Dear colleague,

You asked for the electron diffusion coefficient in the water-vapour cell at 400 K. The quick route treats $D/\mu$ as the mean energy. It gives a diffusion coefficient too large by a factor 3/2, and I set it out below so that the faulty line can be seen.

## The model and the conventions

The cell is represented by a model polar vapour at $T=$ 400 K and 100 Pa. Its molecules are fixed point dipoles with an assumed moment $d\,e a_0$, where $d=$ 0.8. All values below belong to this model.

Here $e>0$, and $\varepsilon=mv^2/(2e)$ is the electron energy divided by $e$, in volts, so its number equals the energy in eV. With $g=\sqrt{2e/m}$ the speed is $v=g\sqrt{\varepsilon}$. The energy distribution $F_0$ is normalised by

$$\int_0^\infty \sqrt{\varepsilon}\,F_0\,d\varepsilon=1,\qquad \bar\varepsilon=\int_0^\infty \varepsilon^{3/2}F_0\,d\varepsilon .$$

The field is weak, and energy exchange with the vapour is assumed to keep $F_0$ Maxwellian at the gas temperature:

$$F_0=\frac{2}{\sqrt{\pi}\,\theta^{3/2}}\,e^{-\varepsilon/\theta},\qquad \theta=\frac{k_BT}{e}=\text{34.5 mV}.$$

For the scattering I take the first Born approximation with elastic collisions. Averaged over dipole orientations, it gives $d\sigma/d\Omega=4d^2/(3q^2)$, where $q^2=2k^2(1-\cos\chi)$ for scattering angle $\chi$. Weighting with $1-\cos\chi$ and integrating over solid angle yields

$$\sigma_m=\frac{8\pi d^2}{3k^2}=\frac{A}{\varepsilon},\qquad A=\frac{4\pi d^2\hbar^2}{3me},$$

because $k^2=2me\varepsilon/\hbar^2$. At $\varepsilon=\theta$ this cross section is 5.93 nm².

## The attempt: WRONG, do not use its answer

1. The mobility integral, derived further down, gives $\mu=$ 22.4 m²/(V s).
2. The Maxwellian has $\bar\varepsilon=\tfrac32\theta=$ 51.7 mV.
3. The ratio $D/\mu$ is called the characteristic energy, so it is the mean energy: $D/\mu=\bar\varepsilon$.
4. Hence $D=\mu\bar\varepsilon=$ 1.16 m²/s. **This value is wrong.**

## The symptom

Put the electrons in a static potential $\varphi(x)$ and let them reach equilibrium with the vapour. Their density is then $n\propto e^{\varphi/\theta}$, and their flux must vanish. With the field $-\varphi'$, the flux is

$$\Gamma=-D\,n'+\mu n\varphi'=\mu n\varphi'\left(1-\frac{D}{\mu\theta}\right).$$

The attempt has $D=\tfrac32\mu\theta$, which leaves $\Gamma=-\tfrac12\mu n\varphi'$. That is a steady electron current in thermal equilibrium, which is a contradiction. A vanishing flux requires $D=\mu\theta$.

## The faulty line

Line 3 is at fault. Lines 1 and 2 are correct within the model. The name "characteristic energy" does not turn a ratio of two transport integrals into the average $\bar\varepsilon$. The two integrals have to be worked out.

## The mended derivation

Write the velocity distribution as $f=f_0(v)+\hat{\mathbf v}\cdot\mathbf f_1(v)$ and drop higher angular terms. In the steady state, the part of the Boltzmann equation proportional to $\hat{\mathbf v}$ is

$$v\nabla f_0-\frac{e\mathbf E}{m}\frac{\partial f_0}{\partial v}=-N\sigma_m v\,\mathbf f_1 .$$

The normalisation gives $f_0=nF_0/(2\pi g^3)$. Since $\partial/\partial v=(mv/e)\,\partial/\partial\varepsilon$,

$$\mathbf f_1=-\frac{1}{2\pi g^3N\sigma_m}\left(F_0\nabla n-n\mathbf E\,\frac{dF_0}{d\varepsilon}\right).$$

The flux is $\boldsymbol\Gamma=\frac{4\pi}{3}\int v^3\mathbf f_1\,dv$, with $v^3dv=\tfrac12 g^4\varepsilon\,d\varepsilon$. Comparing it with $\boldsymbol\Gamma=-D\nabla n-\mu n\mathbf E$ gives

$$\mu N=-\frac g3\int_0^\infty\frac{\varepsilon}{\sigma_m}\frac{dF_0}{d\varepsilon}\,d\varepsilon,\qquad
DN=\frac g3\int_0^\infty\frac{\varepsilon}{\sigma_m}F_0\,d\varepsilon .$$

In a finite field this $D$ is the transverse coefficient. To first order in the gradient, a change of the isotropic part must be a scalar built from $\mathbf E\cdot\nabla n$, and this vanishes when the gradient is perpendicular to the field.

**Maxwellian.** Here $-dF_0/d\varepsilon=F_0/\theta$. The two integrals then differ by the factor $\theta$, whatever $\sigma_m(\varepsilon)$ is, provided they converge:

$$\boxed{\frac D\mu=\theta=\frac{k_BT}{e}=\frac23\,\bar\varepsilon}$$

This is the value that the equilibrium test demanded.

**Dipole scattering.** Inserting $\sigma_m=A/\varepsilon$ gives

$$\mu N=\frac{4g\sqrt\theta}{3\sqrt\pi\,A},\qquad DN=\theta\,\mu N .$$

With $N=p/(k_BT)=$ 1.81 × 10²² m⁻³, the mobility is the one in line 1, and the diffusion coefficient is $D=$ 0.772 m²/s.

## The size of the error in your cell

| Quantity | Wrong attempt | Mended |
|---|---|---|
| $D/\mu$ in mV | 51.7 | 34.5 |
| $D$ in m²/s | 1.16 | 0.772 |
| rms spread along one transverse axis after 1000 ns, in mm | 1.52 | 1.24 |

The diffusion coefficient is too large by 50 percent. The spread follows from $\sqrt{2Dt}$ for electrons released at a point, so it is too large by 22.5 percent.

The slip also acts in reverse. If you read the correct $D/\mu=\theta$ as a mean energy and convert it with $\bar\varepsilon=\tfrac32k_BT_e/e$, you obtain $T_e=$ 267 K. The electrons would appear colder than the vapour with which they are in equilibrium.

## When the field heats the electrons

The factor 2/3 must not be carried over to every distribution. It holds for any $F_0$ if the collision frequency $\nu_m=N\sigma_mv$ is constant and the boundary terms vanish. In that case $\varepsilon/\sigma_m=(Ng/\nu_m)\,\varepsilon^{3/2}$, and integration by parts gives

$$\mu=\frac{g^2}{2\nu_m}=\frac{e}{m\nu_m},\qquad D=\frac{g^2\bar\varepsilon}{3\nu_m},\qquad \frac D\mu=\frac23\bar\varepsilon .$$

Dipole scattering has $\nu_m\propto\varepsilon^{-1/2}$ instead. The same integration by parts then leads to

$$\frac D\mu=\frac{\int_0^\infty\varepsilon^2F_0\,d\varepsilon}{2\int_0^\infty\varepsilon F_0\,d\varepsilon}.$$

As a test, assume the non-Maxwellian shape $F_0\propto e^{-(\varepsilon/b)^2}$. The width $b$ cancels from the ratio of the mean energy to $D/\mu$:

$$\frac{\bar\varepsilon}{D/\mu}=\frac{4\,\Gamma(5/4)}{\sqrt\pi\,\Gamma(3/4)}=\text{1.669}.$$

For this shape the slip overestimates $D$ by that factor, which is larger than 3/2. So for your weak-field data at 400 K, use $D=\mu k_BT/e$. For a heated, non-Maxwellian distribution with dipole scattering, put $F_0$ into both integrals and take their ratio.

The ratio $\bar\varepsilon/(D/\mu)$ is plotted against the exponent $s$ for distributions $F_0\propto e^{-(\varepsilon/b)^s}$, whose width $b$ cancels. With dipole scattering it rises with $s$, through 3/2 for the Maxwellian at $s=1$ and 1.669 for the test shape at $s=2$. With a constant collision frequency it stays at 3/2 for every shape.

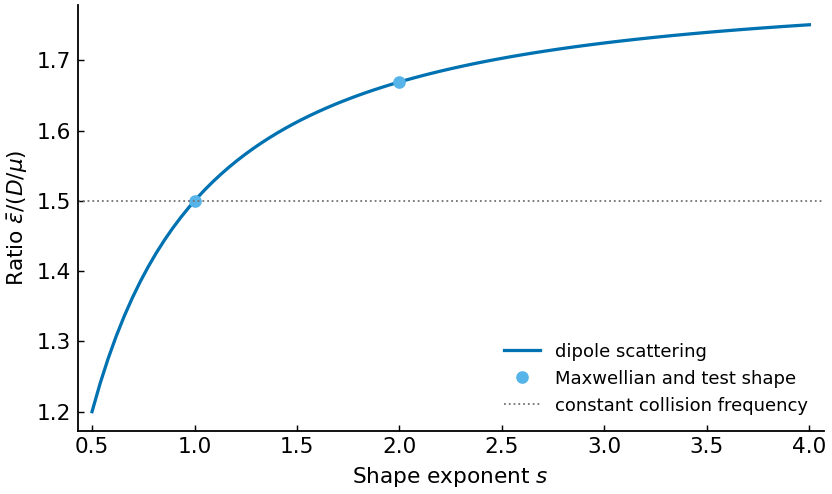

